\section*{1. The character formula and its dimensions}

\textbf{Premises.} A space-group element $h=\{R|\mathbf v\}$ acts as $\mathbf r\mapsto R\mathbf r+\mathbf v$. Orbitals $|i\rangle$ centred at $\mathbf q$ carry an irreducible representation (irrep) $\rho$ of the site group $G_{\mathbf q}$. The orbit has $n$ points $\mathbf q_\alpha=g_\alpha\mathbf q$ per primitive cell. The orbitals $\{E|\mathbf t\}g_\alpha|i\rangle$, with $\mathbf t$ a lattice vector, are orthonormal. Spin is omitted until Part 5.

\textbf{Solution.} The Bloch sums
\begin{equation}
|\alpha i\mathbf k\rangle=\sum_{\mathbf t}e^{i\mathbf k\cdot\mathbf t}\,\{E|\mathbf t\}g_\alpha|i\rangle
\end{equation}
span $n\dim\rho$ bands. If $h\mathbf q_\alpha=\mathbf q_\beta+\mathbf t_\alpha$ with a lattice vector $\mathbf t_\alpha$, then $g=g_\beta^{-1}\{E|-\mathbf t_\alpha\}hg_\alpha$ fixes $\mathbf q$. Hence $h\{E|\mathbf t\}g_\alpha=\{E|R\mathbf t+\mathbf t_\alpha\}g_\beta g$ with $g\in G_{\mathbf q}$, and summing over $R\mathbf t+\mathbf t_\alpha$ gives
\begin{equation}
h|\alpha i\mathbf k\rangle=e^{-i(R\mathbf k)\cdot\mathbf t_\alpha}\sum_j\rho_{ji}(g)\,|\beta j,R\mathbf k\rangle .
\end{equation}
In the little group of $\mathbf k$, the vectors $R\mathbf k$ and $\mathbf k$ differ by a reciprocal lattice vector and label the same Bloch sums. The trace collects the terms with $\beta=\alpha$:
\begin{equation}\label{eq:char}
\boxed{\chi_{\mathbf k}(h)=\sum_{\alpha:\;h\mathbf q_\alpha=\mathbf q_\alpha+\mathbf t_\alpha}
e^{-i(R\mathbf k)\cdot\mathbf t_\alpha}\,
\chi_\rho\!\left(g_\alpha^{-1}\{E|-\mathbf t_\alpha\}hg_\alpha\right)}
\end{equation}
No energy enters. In a cubic lattice of constant $a$, each $\mathbf t_\alpha$ is proportional to $a$, so the character depends on wave vector and length through $\mathbf ka$. A uniform dilation at fixed $\mathbf ka$ leaves it unchanged.

\section*{2. Oxygen $2p$ orbitals in SrTiO$_3$}

Take the cubic perovskite structure (space group 221) with Ti at the origin and O at $\mathbf q_\alpha=a\mathbf e_\alpha/2$, $\alpha=x,y,z$. The compiled room-temperature lattice constant is $a$ = 3.905~\AA{} (Zhang 2017). Here $n=3$ and the site group is $D_{4h}$. The orbital along the Ti--O bond ($\sigma$, irrep $A_{2u}$) induces three bands, and the transverse pair ($\pi$, irrep $E_u$) induces six.

For $h=\{R|\mathbf 0\}$, $R$ is a signed permutation matrix. Site $\alpha$ contributes if $R_{\alpha\alpha}=1$, with $\mathbf t_\alpha=\mathbf 0$, or if $R_{\alpha\alpha}=-1$, with $\mathbf t_\alpha=-a\mathbf e_\alpha$. Define $s_\alpha=e^{ik_\alpha a}$, and set $f_\alpha=1,\,s_\alpha,\,0$ for $R_{\alpha\alpha}=1,\,-1,\,0$. Equation~\eqref{eq:char} becomes
\begin{equation}\label{eq:cubic}
\chi^\sigma_{\mathbf k}=\sum_\alpha f_\alpha R_{\alpha\alpha},\qquad
\chi^\pi_{\mathbf k}=\sum_\alpha f_\alpha\,(\operatorname{tr}R-R_{\alpha\alpha}).
\end{equation}
For operations in the little group this gives
\begin{center}
\begin{tabular}{c|ccccccc}
 & $E$ & $C_3,S_6$ & $C_{4z},m_d$ & $S_{4z},C_{2d}$ & $C_{2z}$ & $m_z$ & $I$\\ \hline
$\chi^\sigma$ & $3$ & $0$ & $1$ & $-s_z$ & $1-s_x-s_y$ & $2-s_z$ & $-\Sigma$\\
$\chi^\pi$ & $6$ & $0$ & $0$ & $0$ & $-2$ & $2s_z$ & $-2\Sigma$
\end{tabular}
\end{center}
Here $I$ is inversion, $\Sigma=s_x+s_y+s_z$, mirrors $m$ are labelled by their normals, and $d$ is a diagonal of the $xy$ plane. Other orientations follow by permuting $x,y,z$.

By character orthogonality, irrep $\mu$ occurs $|P|^{-1}\sum_{R\in P}\chi_\mu(R)^*\chi_{\mathbf k}(R)$ times, where $P$ is the point group of $\mathbf k$. With Mulliken labels referred to Ti, and $B_{1g}$ transforming as $x^2-y^2$, the result is
\begin{center}
\begin{tabular}{c|ccc|ll}
Point & $\mathbf ka/\pi$ & $|\mathbf k|$ (\AA$^{-1}$) & $P$ & $\sigma$ & $\pi$\\ \hline
$\Gamma$ & $(0,0,0)$ & 0 & $O_h$ & $T_{1u}$ & $T_{1u}+T_{2u}$\\
X & $(0,0,1)$ & 0.805 & $D_{4h}$ & $A_{1g}+E_u$ & $A_{2u}+B_{2u}+E_g+E_u$\\
M & $(1,1,0)$ & 1.14 & $D_{4h}$ & $A_{1g}+B_{1g}+A_{2u}$ & $A_{2g}+B_{2g}+E_g+E_u$\\
R & $(1,1,1)$ & 1.39 & $O_h$ & $A_{1g}+E_g$ & $T_{1g}+T_{2g}$
\end{tabular}
\end{center}

\section*{3. Characters at small and large wave vector}

On the line $\mathbf k=(0,0,k)$, $0<k<\pi/a$, the point group is $C_{4v}$. Its operations have $R_{zz}=1$, and $s_x=s_y=1$, so $k$ drops out of Eq.~\eqref{eq:cubic}:
\begin{equation}
\sigma:\ A_1+E,\qquad \pi:\ A_1+B_1+2E .
\end{equation}
These characters therefore have no correction at any order in $ka$ or in $\pi-ka$. Inversion joins the little group at the end points and distinguishes them. The number of even $\pi$ states, $[6+\chi^\pi(I)]/2=3-\Sigma$, is 0, 2, 4 and 6 at $\Gamma$, X, M and R.

\section*{4. Weak and strong hybridisation}

\textbf{Model.} Put the $\pi$ orbitals at energy zero and Ti $d_{xy},d_{yz},d_{zx}$ orbitals at an assumed energy $\Delta>0$. The assumed nearest-neighbour hopping is $\pm V$, $V>0$, with opposite signs on opposite sides of Ti. Energies in units of $\Delta$ then depend on $V/\Delta$ and $\mathbf ka$.

\textbf{Selection rule.} For Ti, $\mathbf t_\alpha=\mathbf 0$ in Eq.~\eqref{eq:char}, so its orbitals carry $T_{2g}$ at $\Gamma$ and R, and $B_{2g}+E_g$ at X and M. By Schur's lemma, mixing requires a shared irrep: none at $\Gamma$, $E_g$ at X, $B_{2g}$ and $E_g$ at M, and $T_{2g}$ at R.

\textbf{Spectrum.} The Hamiltonian separates into three blocks related by permuting the axes. With Bloch phases taken at the atomic positions, the block of $d_{xy}$, $p_y$ at $\mathbf q_x$ and $p_x$ at $\mathbf q_y$ is
\begin{equation}
H=\begin{pmatrix}\Delta&ib_x&ib_y\\-ib_x&0&0\\-ib_y&0&0\end{pmatrix},
\qquad b_\alpha=2\sin\!\left(\frac{k_\alpha a}{2}\right)V.
\end{equation}
Its eigenvalues are zero and
\begin{equation}
E_\pm=\frac{\Delta}{2}\left(1\pm\sqrt{1+u}\right),\qquad u=\frac{4(b_x^2+b_y^2)}{\Delta^2}.
\end{equation}
The Hellmann--Feynman theorem gives the Ti weight of the lower state, $w=\partial E_-/\partial\Delta=[1-(1+u)^{-1/2}]/2$. Binomial expansion yields, for $u\ll1$,
\begin{equation}\label{eq:small}
\frac{E_-}{\Delta}=-\frac u4+\frac{u^2}{16}+O(u^3),\qquad w=\frac u4-\frac{3u^2}{16}+O(u^3),
\end{equation}
and for $u\gg1$,
\begin{equation}\label{eq:large}
\frac{E_-}{\Delta}=-\frac{\sqrt u}{2}+\frac12-\frac{1}{4\sqrt u}+O(u^{-3/2}),\qquad
w=\frac12-\frac{1}{2\sqrt u}+O(u^{-3/2}).
\end{equation}
The shift thus changes from order $V^2/\Delta$ to order $V$. The branch point $u=-1$ bounds the convergence of both series, which places the crossover at $u=1$.

The energy $E_-/\Delta$ of the lower state is plotted against $u$, together with the terms written out in Eqs.~\eqref{eq:small} and~\eqref{eq:large}; $V/\Delta$ and $\mathbf ka$ enter only through $u$. Each truncated series approaches the exact curve on its own side of $u=1$ and departs from it on the other. At the crossover the exact value is −0.207, between −0.188 from the small-$u$ series and −0.250 from the large-$u$ series.

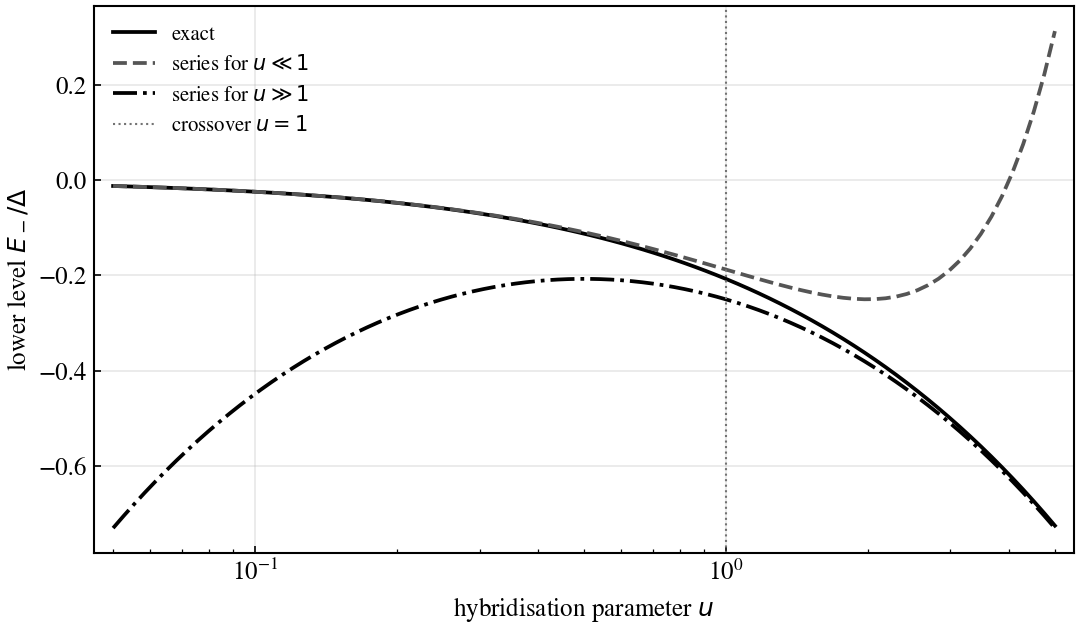

The six lower bands lie at or below zero, while $E_+\ge\Delta$. Their projector is therefore continuous in $V$, and their integer irrep multiplicities cannot change. They keep the characters $\chi^\pi_{\mathbf k}$ at every finite $V/\Delta$.

\textbf{Crossover in wave vector.} Along $\Gamma$X the $yz$ and $zx$ blocks have $u=u_1\sin^2(ka/2)$, with $u_1=\left(\frac{4V}{\Delta}\right)^2$. Expanding the sine in Eq.~\eqref{eq:small} gives
\begin{equation}
E_-=-\frac{\hbar^2k^2}{2m^*}\left[1-\left(\frac1{12}+\frac{V^2}{\Delta^2}\right)(ka)^2+O\big((ka)^4\big)\right],
\qquad m^*=\frac{\hbar^2\Delta}{2V^2a^2}.
\end{equation}
If $V\ge\Delta/4$, the line reaches $u=1$ at
\begin{equation}
k_c=\frac2a\arcsin\frac{\Delta}{4V}.
\end{equation}
For $V\gg\Delta$ this tends to $\Delta/(2Va)$, and Eq.~\eqref{eq:large} gives the linear dispersion $E_-\simeq\Delta/2-Vak$ in the window $k_c\ll k\ll1/a$.

\textbf{Numbers.} With the assumed values $\Delta$ = 3~eV and $V$ = 1~eV, the model has $m^*/m_e$ = 0.750, where $m_e$ is the electron mass. Its crossover is $k_c$ = 0.434~\AA$^{-1}$, a fraction 0.540 of the distance $\Gamma$X. Its mixed levels at X, M and R lie on the side $u>1$:
\begin{center}
\begin{tabular}{l|cccc}
Level & $u$ & $E_-$ (eV) & $E_-$ from Eq.~\eqref{eq:large} (eV) & $w$\\ \hline
$E_g$ at X and M ($u=u_1$) & 1.78 & −1 & −1.06 & 0.200\\
$B_{2g}$ at M, $T_{2g}$ at R ($u=2u_1$) & 3.56 & −1.70 & −1.73 & 0.266
\end{tabular}
\end{center}

\section*{5. Weak and strong spin--orbit coupling}

\textbf{Double group.} Let inversion act as the identity on spin, and let $\theta$, defined modulo $4\pi$, be the angle of the proper part of $R$. The spin trace $2\cos(\theta/2)$ is unchanged by conjugation with $g_\alpha$, so it multiplies Eq.~\eqref{eq:cubic} as a common factor. The site irrep $A_{2u}$ becomes $E_{1/2,u}$, and $E_u$ becomes $E_{1/2,u}+E_{3/2,u}$. Each doublet induces six bands, 18 in all.

\textbf{Model.} Set $V=0$, put the $\sigma$ orbital at $-\delta$, and add $\lambda\mathbf L\cdot\mathbf S$ on each oxygen. The energies $\delta,\lambda>0$ are assumed parameters, and angular momenta are in units of $\hbar$, quantised along the bond. The $E_{3/2,u}$ level lies at $\lambda/2$. In the basis $|m_l=1,\downarrow\rangle$, $|m_l=0,\uparrow\rangle$, the $E_{1/2,u}$ levels follow from
\begin{equation}
H_{1/2}=\begin{pmatrix}-\lambda/2&\lambda/\sqrt2\\ \lambda/\sqrt2&-\delta\end{pmatrix},\qquad
\epsilon_\pm=-\frac\delta2-\frac\lambda4\pm\frac12\sqrt{\delta^2-\delta\lambda+\frac94\lambda^2}.
\end{equation}
Expanding the root, the splitting $D=\lambda/2-\epsilon_+$ of the upper two doublets is
\begin{equation}
D=\begin{cases}\lambda-\dfrac{\lambda^2}{2\delta}+O(\lambda^3/\delta^2),&\lambda\ll\delta,\\[2ex]
\dfrac{2\delta}{3}-\dfrac{4\delta^2}{27\lambda}+O(\delta^3/\lambda^2),&\lambda\gg\delta.\end{cases}
\end{equation}
The leading terms cross at $\lambda_c=2\delta/3$. For assumed $\delta$ = 1~eV and $\lambda$ = 20~meV, the model lies below $\lambda_c$ = 667~meV. It has $D$ = 19.8~meV, and the leading correction lowers $D$ from $\lambda$ by 0.20~meV.

The radicand is positive, so $\epsilon_+>\epsilon_-$. It is smaller than $(\delta+3\lambda/2)^2$ by $4\delta\lambda$, so $D>0$. The three sets of six bands therefore stay separate for every positive $\lambda/\delta$, and each keeps the characters given by Eq.~\eqref{eq:char} through the crossover.